How far apart are the power-law and exponential humidity extrapolations of corrosion life?

I stress aluminium pads at 85% relative humidity and need their corrosion life at 40%. Peck's model makes the corrosion rate proportional to RHⁿ, and I work with an assumed exponent n = 3. A colleague prefers a rate proportional to exp(b·RH). We set the constants so that both rates agree in value and in slope at the stress humidity. By what factor do our predicted use lives differ, and whose is longer?

ANSWER

With r = (use humidity)/(stress humidity), the Peck life is longer by the factor exp(n[r − 1 − ln r]). For your numbers that factor is 1.96. The six problems below derive it, fix its sign, and show how it depends on the way the two models were matched.

Conventions: H is the relative humidity, with Hₛ at stress and Hᵤ in use, both positive. The exponent n is positive. Subscript P marks the power law and E the exponential. Each model's rate is a humidity function times a temperature factor, and that temperature factor is the same in both models. Conditions are constant in time, and a pad fails when its accumulated damage reaches a fixed amount D. The life is therefore t = D/k, where k is the rate.

PROBLEM 1. Matching the two models

At the stress temperature the rates are

k_P(H) = A·Hⁿ and k_E(H) = B·exp(bH).

Find b and B such that the rates and their slopes dk/dH agree at Hₛ.

Solution. The two conditions are

A·Hₛⁿ = B·exp(bHₛ) (equal rates)
n·A·Hₛⁿ⁻¹ = b·B·exp(bHₛ) (equal slopes)

Dividing the second by the first removes both prefactors:

b = n/Hₛ.

Then bHₛ = n, and the first condition gives

B = A·Hₛⁿ·exp(−n).

So b is not a free constant once n and the stress humidity are chosen. The same n matched at a lower stress humidity gives a larger b.

PROBLEM 2. The ratio of the acceleration factors

The acceleration factor AF is the use life divided by the stress life. Find its humidity part in each model, and then the ratio of the two predicted use lives.

Solution. Since t = D/k, the acceleration factor is the stress rate divided by the use rate. With Hᵤ = rHₛ, the humidity parts are

AF_P = (Hₛ/Hᵤ)ⁿ = r⁻ⁿ = exp(−n ln r)
AF_E = exp[b(Hₛ − Hᵤ)] = exp[n(1 − r)]

where the second line uses b = n/Hₛ. Any change of temperature multiplies both factors by the same number, which cancels in the ratio:

AF_P/AF_E = exp(n[r − 1 − ln r]).

The models agree on the rate at stress, so they share one stress life. The ratio of acceleration factors is therefore also the ratio of predicted use lives. The humidities enter it through r alone, and its logarithm is proportional to n.

PROBLEM 3. Which life is longer?

Show that the power law predicts the longer life for every use humidity other than Hₛ, whether drier or wetter.

Solution. Let g(r) = r − 1 − ln r. For r < 1 write it as an integral:

g(r) = ∫ from r to 1 of (1/x − 1) dx.

Between r and 1 the integrand is positive, so g(r) > 0. For r > 1, exchanging the limits gives

g(r) = ∫ from 1 to r of (1 − 1/x) dx,

again with a positive integrand inside the interval. At r = 1 both integrals vanish. Since n > 0, the life ratio exp[n·g(r)] exceeds 1 for r ≠ 1 and equals 1 at r = 1.

The geometry gives the same answer. Plot ln k against H. The exponential model is a straight line, while the power law has second derivative −n/H² and bends downward. Matching value and slope makes the line a tangent to that curve at Hₛ. A curve that bends downward lies below its tangent on both sides of the contact point, so the power-law rate is lower there and its life is longer.

PROBLEM 4. How the gap grows, and how far one may extrapolate

(a) Let δ = 1 − r be the fractional step down in humidity, with 0 < δ < 1. Expand g in powers of δ.
(b) Find what happens as r → 0.
(c) Find the r below 1 at which the life ratio reaches a chosen value G > 1.

Solution. (a) Substituting r = 1 − δ gives

g = −δ − ln(1 − δ) = δ²/2 + δ³/3 + δ⁴/4 + …

The linear term is absent because the slopes were matched. Every remaining term is positive, so the life ratio is larger than exp(nδ²/2).

(b) As r → 0, AF_E = exp[n(1 − r)] approaches the finite value eⁿ, while AF_P = r⁻ⁿ grows without bound. Their ratio thus diverges as (e·r)⁻ⁿ. The reason is that the exponential model keeps a finite rate B at zero humidity, whereas the power-law rate goes to zero.

(c) Setting n·g(r) = ln G and rearranging gives

ln r − r = −1 − (ln G)/n, or r·exp(−r) = G^(−1/n)/e.

On 0 < r < 1 the left side rises steadily from 0 to 1/e, and the right side lies between those values. There is thus one solution in that interval:

r_G = −W₀(−G^(−1/n)/e).

Here W₀ is the principal branch of the Lambert function, the solution w ≥ −1 of w·exp(w) = z. It is the right branch because w = −r lies above −1.

PROBLEM 5. What if the models are matched at two humidities instead?

Suppose rates are known at Hₛ and at a second, lower humidity H₂ = qHₛ, with 0 < q < 1. Both models are now made to pass through these two rates, and the slope condition is dropped. Find the new life ratio for r < 1 and its sign.

Solution. The power law through the two points has some exponent n, so the logarithm of the rate ratio is n ln(1/q). The exponential must reproduce it over the interval Hₛ − H₂ = Hₛ(1 − q):

b₂ = n ln(1/q)/[Hₛ(1 − q)] = (n/Hₛ)·L(q), with L(x) = −ln x/(1 − x).

The acceleration factors from Hₛ to Hᵤ are

AF_P = exp[n(1 − r)·L(r)] and AF_E = exp[n(1 − r)·L(q)],

and their ratio is

AF_P/AF_E = exp(n(1 − r)[L(r) − L(q)]).

To find the sign, write

L(x) = ∫ from 0 to 1 of dt/[1 − t(1 − x)].

Raising x raises the denominator for every t > 0, so L falls as x rises. Two cases follow:

• r < q (use humidity below both tests): L(r) > L(q), and the power law predicts the longer life.
• q < r < 1 (use humidity between the tests): L(r) < L(q), and the exponential predicts the longer life.

The straight line is now a chord of the downward-bending curve, and a chord lies below the curve between its end points. Your colleague's model can therefore give the longer life after a two-point fit, which the tangent match rules out.

As q → 1, L(q) → 1 and the tangent result of Problem 2 returns. For q < 1, L(q) is larger than 1. At the same n and for r < q, the two-point fit thus leaves a smaller gap than the tangent match.

PROBLEM 6. The aluminium pads

Take model pads with the assumed n = 3, stressed at Hₛ = 85% and used at Hᵤ = 40%, with the same temperature in both conditions.

(a) Find both use lives in units of the stress life tₛ, and their ratio.
(b) Down to what humidity do the two lives stay within a factor G = 1.5 of each other?
(c) A second test is run at H₂ = 60%. By what factor do the tangent-matched models differ there? If the measured rate falls on the power law and the exponential is refitted through both tests, what gap remains at 40%?

Solution. (a) The humidity ratio is r = 0.471, and the matched constant is b = n/Hₛ = 0.0353 per percentage point of humidity. The results are

Power law: AF_P = r⁻ⁿ = 9.60, so tᵤ = 9.60 tₛ
Exponential: AF_E = exp[n(1 − r)] = 4.90, so tᵤ = 4.90 tₛ
Life ratio: AF_P/AF_E = 1.96

As a check through the closed formula, g(r) = r − 1 − ln r = 0.224, and exp(n·g) = 1.96.

The exponent was assumed, so its influence matters. Raising n by one, with b rematched, multiplies the life ratio by exp(g) = 1.25.

(b) Problem 4(c) gives r_G = 0.566, which corresponds to a humidity of 48.1%. Your use humidity lies below this, so the choice of model changes the predicted life by more than the tolerated factor.

(c) At the second test q = H₂/Hₛ = 0.706. The tangent-matched models differ there by the factor exp[n·g(q)] = 1.18, with the higher rate on the exponential side. The second test must resolve this factor in the rate to tell the two models apart.

If the measured rate falls on the power law, the refitted exponential has b₂ = 0.0418 per percentage point. Its acceleration factor to 40% becomes 6.56, while the power law still gives 9.60. The life ratio drops from 1.96 to 1.46, and the power law still predicts the longer life because 40% lies below both test humidities.

The tangent match and the two-point fit are compared through their life ratios AF_P/AF_E, plotted against the use humidity for n = 3, Hₛ = 85% and H₂ = 60%. Below the second test both ratios grow as the use humidity falls, with the two-point fit leaving the smaller gap. Between the tests its ratio dips slightly below 1, so there the exponential predicts the longer life, while the tangent-matched ratio stays above 1 until the curves meet at Hₛ.

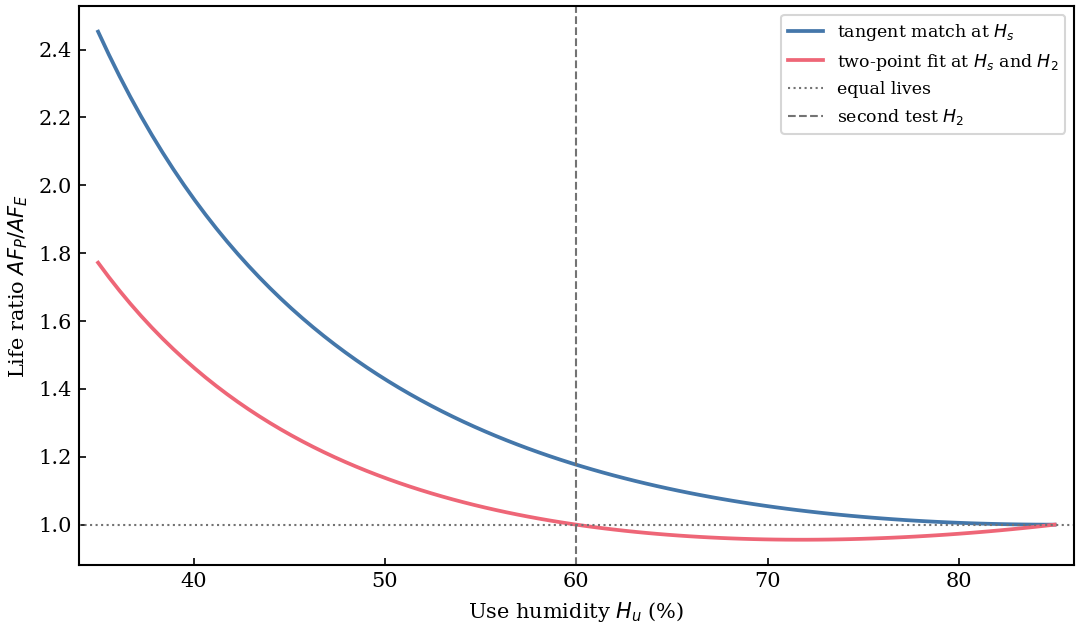

